# Lateral trap position from source-drain reversal of telegraph noise

A single oxide trap makes the drain current of a small transistor switch between two levels. Two gate-bias shifts, one for each direction of the drain bias, locate this trap along the channel:

$$\frac{y_T}{L}=\frac{\Delta_f}{\Delta_f+\Delta_r}.$$

Here $y_T$ is the distance of the trap from the forward source and $L$ is the channel length. The shifts $\Delta_f$ and $\Delta_r$ restore the zero-drain-bias ratio of capture to emission time under forward and reversed drain bias. The formula is the lowest order in drain bias over gate overdrive. Step 6 derives the correction.

## Conventions

- The device is an n-channel transistor with end terminals A and B. The coordinate $y$ runs from A ($y=0$) to B ($y=L$), and $s=y_T/L$.
- **Forward** means A at ground and B at $V_d>0$. **Reversed** means B at ground and A at the same $V_d$. The body is grounded in both cases, and all voltages refer to it.
- $q>0$ is the elementary charge, and $V(y)$ is the channel voltage. The electron quasi-Fermi level is $E_{Fn}(y)=E_{F0}-qV(y)$, so $V=0$ at a grounded channel end.
- $\tau_c$ is the mean time the trap stays empty before a capture. $\tau_e$ is the mean time it stays filled before an emission.
- $V_{g0}$ is the gate bias of the reference measurement at $V_d=0$. The reference overdrive is $u_0=V_{g0}-V_T>0$, with threshold voltage $V_T$.

## Premises

1. The trap exchanges electrons with the channel directly below it and with no other reservoir. These electrons have the lattice temperature $T$ and the quasi-Fermi level $E_{Fn}(y_T)$.
2. The oxide has thickness $t_{ox}$ and no fixed charge. The trap lies at depth $x_T$ from the silicon interface, with $0<x_T<t_{ox}$. The energy of the trapped electron in its own image field does not depend on bias and is part of the trap level.
3. In strong inversion the surface potential follows the channel voltage: $\psi_s=\psi_0+V(y)$, with constant $\psi_0$.
4. Width $W$, mobility $\mu$, oxide capacitance per area $C_{ox}$ and $V_T$ are uniform along the channel. The inversion charge per area has magnitude $Q_i=C_{ox}(V_g-V_T-V)$. The effect of the trapped electron on $V(y)$ is left out.
5. The whole drain bias falls across the channel, and $V_d<u_0$. A later section relaxes the first part.

## Step 1: the time ratio gives the trap level

The trap alternates between empty periods of mean length $\tau_c$ and filled periods of mean length $\tau_e$. Over a long record it is therefore empty for a fraction $\tau_c/(\tau_c+\tau_e)$ of the time and filled for a fraction $\tau_e/(\tau_c+\tau_e)$. The ratio of the two probabilities is $\tau_c/\tau_e$.

By premise 1 the trap is in equilibrium with a reservoir at $T$ and $E_{Fn}(y_T)$. The statistical weights of the empty and filled states are $g_0$ and $g_1\exp[-(E_T-E_{Fn})/k_BT]$, where $g_0$ and $g_1$ are degeneracies. The level $E_T$ is the free energy needed to fill the trap, lattice relaxation included. Hence

$$\ln\frac{\tau_c}{\tau_e}=\ln\frac{g_0}{g_1}+\frac{E_T-E_{Fn}(y_T)}{k_BT}.$$

## Step 2: the trap level follows the local gate-to-channel voltage

The gate voltage beyond flat band, $V_g-V_{fb}$, divides between the silicon and the oxide:

$$V_g-V_{fb}=\psi_s+V_{ox}.$$

Without fixed charge the oxide field is uniform, so the potential at the trap is

$$\phi_T=\psi_s+\lambda\,(V_g-V_{fb}-\psi_s),\qquad \lambda=\frac{x_T}{t_{ox}}.$$

An electron level moves by $-q$ times the potential, so $E_T=E_{T0}-q\phi_T$. Subtracting $E_{Fn}=E_{F0}-qV$ gives

$$E_T-E_{Fn}=E_{T0}-E_{F0}-q\left[\psi_s-V+\lambda(V_g-V_{fb}-\psi_s)\right].$$

Now insert $\psi_s=\psi_0+V$ from premise 3:

$$E_T-E_{Fn}=E_{T0}-E_{F0}-q\left[\psi_0+\lambda(V_g-V-V_{fb}-\psi_0)\right].$$

Gate bias and channel voltage enter through their difference alone. With a constant $A$ that collects all bias-independent terms,

$$\ln\frac{\tau_c}{\tau_e}=A-\frac{q\lambda}{k_BT}\left[V_g-V(y_T)\right].$$

## Step 3: the restoring shift is the channel voltage at the trap

At $V_d=0$ the channel voltage vanishes everywhere, and the reference ratio belongs to $V_g-V=V_{g0}$. A positive drain bias raises $V(y_T)$, lowers the gate-to-channel voltage at the trap and so raises $\tau_c/\tau_e$.

Let the gate then be set to $V_{g0}+\Delta$ such that the ratio returns to its reference value. Since $\lambda>0$, the logarithm in Step 2 is strictly monotonic in $V_g-V$. Equal ratios therefore require equal arguments:

$$V_{g0}+\Delta-V(y_T)=V_{g0}\quad\Longrightarrow\quad \Delta=V(y_T).$$

The voltage $V(y_T)$ is the one present at the shifted gate bias. Depth, temperature, degeneracies and trap energy have dropped out.

## Step 4: the channel voltage along the channel

Let $z$ be the distance from the grounded end. The gradient of the quasi-Fermi level drives drift and diffusion together, so the current magnitude is

$$I=W\mu C_{ox}(U-V)\frac{dV}{dz},\qquad U=u_0+\Delta.$$

The current is the same at every $z$. Integration from the grounded end to $z$ gives

$$\frac{Iz}{W\mu C_{ox}}=UV-\frac{V^2}{2}.$$

Dividing this by its value at $z=L$, where $V=V_d$, removes the current and the material parameters:

$$UV-\frac{V^2}{2}=\frac{z}{L}\left(UV_d-\frac{V_d^2}{2}\right).$$

Division by $UV_d$ turns this into

$$\frac{V}{V_d}\left(1-\frac{V}{2U}\right)=\frac{z}{L}\left(1-\frac{V_d}{2U}\right).$$

Because $0\le V\le V_d$ and $U\ge u_0$, both brackets tend to 1 as $V_d/u_0\to0$. To lowest order the voltage is linear in position:

$$V(z)=V_d\,\frac{z}{L}.$$

## Step 5: reversal gives the position

Under forward bias the grounded end is A, and the trap lies at $z=y_T$. Under reversed bias the grounded end is B, and the trap lies at $z=L-y_T$. Steps 3 and 4 give

$$\Delta_f=V_d\,s,\qquad \Delta_r=V_d\,(1-s).$$

The sum is $\Delta_f+\Delta_r=V_d$, and division yields the result:

$$\boxed{\frac{y_T}{L}=\frac{\Delta_f}{\Delta_f+\Delta_r}}$$

A trap at the forward source has $\Delta_f=0$ and a trap at the forward drain has $\Delta_r=0$, which fixes the orientation. A common scale error in both shifts cancels, and the value of $V_d$ is not needed.

The logarithms can also be used without moving the gate. At fixed $V_{g0}$, let $\Lambda_f$ and $\Lambda_r$ be the increases of $\ln(\tau_c/\tau_e)$ caused by forward and reversed bias. By Step 2 each equals $q\lambda/k_BT$ times the channel voltage at the trap. To the same lowest order, $y_T/L=\Lambda_f/(\Lambda_f+\Lambda_r)$.

## Step 6: the correction at finite drain bias

The equation of Step 4 can be solved without expansion. Define

$$\varepsilon=\frac{V_d}{2u_0},\qquad d=\frac{\Delta_f}{V_d}.$$

For forward bias set $V=\Delta_f$, $U=u_0+\Delta_f$ and $z/L=s$. Division by $u_0V_d$ gives

$$d(1+\varepsilon d)=s(1+2\varepsilon d-\varepsilon),$$

or, sorted by powers of $d$,

$$\varepsilon d^2+(1-2\varepsilon s)\,d-s(1-\varepsilon)=0.$$

The discriminant simplifies:

$$(1-2\varepsilon s)^2+4\varepsilon s(1-\varepsilon)=1-4\varepsilon^2s(1-s)\equiv\rho^2,\qquad \rho>0.$$

The two roots are $d=(2\varepsilon s-1\pm\rho)/(2\varepsilon)$. The overdrive at the drain end, divided by $u_0$, is $1+2\varepsilon(d-1)=\pm\rho-2\varepsilon(1-s)$. The lower sign would make it negative, so the upper sign holds:

$$\frac{\Delta_f}{V_d}=s-b,\qquad b=\frac{1-\rho}{2\varepsilon}.$$

Reversal replaces $s$ by $1-s$. This leaves $\rho$ and $b$ unchanged, so

$$\frac{\Delta_r}{V_d}=1-s-b.$$

Subtracting and adding the two shifts separates position and correction:

$$s=\frac12\left(1+\frac{\Delta_f-\Delta_r}{V_d}\right),\qquad b=\frac12\left(1-\frac{\Delta_f+\Delta_r}{V_d}\right).$$

The difference formula holds for every $V_d<u_0$ under the premises, but it needs the value of $V_d$. The error of the boxed ratio follows by inserting the two shifts:

$$\frac{\Delta_f}{\Delta_f+\Delta_r}-s=\frac{s-b}{1-2b}-s=-\frac{b(1-2s)}{1-2b}.$$

Expanding $\rho$ for small $\varepsilon$ gives $b=\varepsilon s(1-s)+O(\varepsilon^3)$. The error is then

$$-\varepsilon\,s(1-s)(1-2s)+O(\varepsilon^2).$$

The error vanishes at mid-channel and at both channel ends. For every other trap position it moves the apparent position towards the nearer end.

The plot below shows this error against the true trap position, with $\varepsilon$ held fixed along each curve and no contact resistance. The error grows with $\varepsilon$ and has opposite signs in the two halves of the channel. At the largest $\varepsilon$ shown, the lowest-order expression has the right shape but underestimates the size of the error.

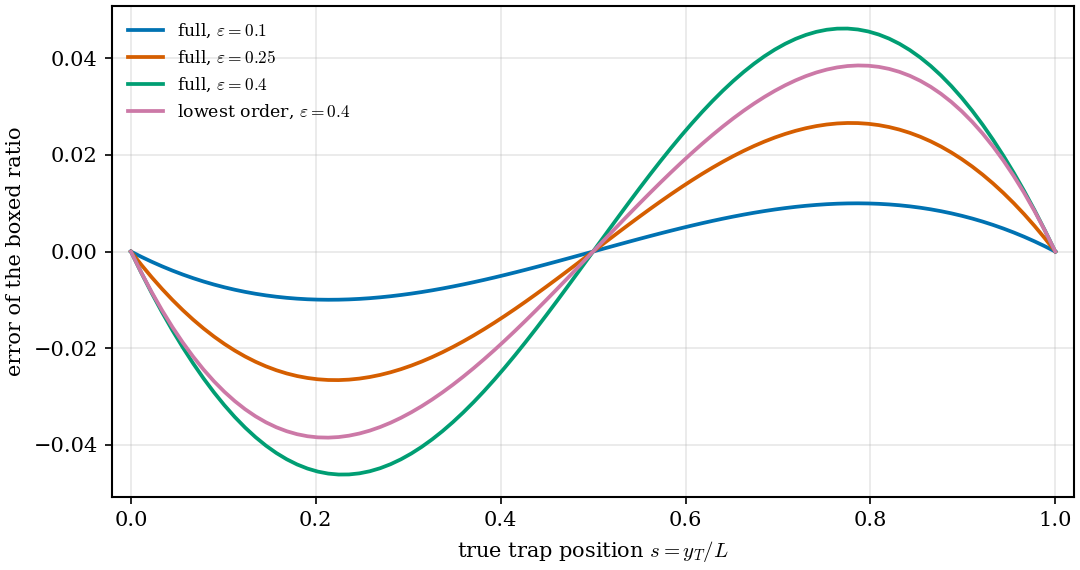

## Contact resistance

Let fractions $r_A$ and $r_B$ of the total voltage now fall in series resistances at the two terminals. To lowest order in $V_d/u_0$ the device is a linear voltage divider, and the fractions are the same in both directions. The shifts become

$$\frac{\Delta_f}{V_d}=r_A+(1-r_A-r_B)s,\qquad \frac{\Delta_r}{V_d}=r_B+(1-r_A-r_B)(1-s).$$

Their sum is still $V_d$, so a correct sum does not show that the contacts are free of resistance. The position follows from

$$s=\frac{1}{1-r_A-r_B}\left(\frac{\Delta_f}{\Delta_f+\Delta_r}-r_A\right).$$

## Numerical illustration

Consider a model silicon nMOSFET with $L$ = 100 nm and $V_d$ = 50 mV in strong inversion, without contact resistance. Its threshold voltage is assumed to be 0.5 V. The exercise supplies these gate biases, all with the same $\tau_c/\tau_e$:

| Drain bias | Gate bias (V) | Shift (mV) |
|---|---|---|
| zero | 1.0000 | 0 |
| forward | 1.0145 | 14.5 |
| reversed | 1.0345 | 34.5 |

The boxed formula gives $y_T/L$ = 0.296, so the trap lies

**$y_T$ = 29.6 nm from the forward source.**

The sum of the shifts is 49 mV. It falls short of $V_d$, which gives $b$ = 0.0100. The difference formula of Step 6 then places the trap at 30 nm, a correction of 0.41 nm.

The threshold allows an independent check. The reference overdrive is 0.500 V, so $\varepsilon$ = 0.0500. For a trap at the corrected position, Step 6 predicts shifts of 14.47 mV and 34.47 mV.

Let each shift have an assumed independent standard deviation $\sigma$ = 0.5 mV. The derivatives of the boxed ratio are $\Delta_r/(\Delta_f+\Delta_r)^2$ and $-\Delta_f/(\Delta_f+\Delta_r)^2$, so to first order in the errors

$$\sigma_y=L\,\sigma\,\frac{\sqrt{\Delta_f^2+\Delta_r^2}}{(\Delta_f+\Delta_r)^2}.$$

This amounts to 0.78 nm. Both predicted shifts agree with the readings within $\sigma$, and the finite-bias correction is smaller than $\sigma_y$.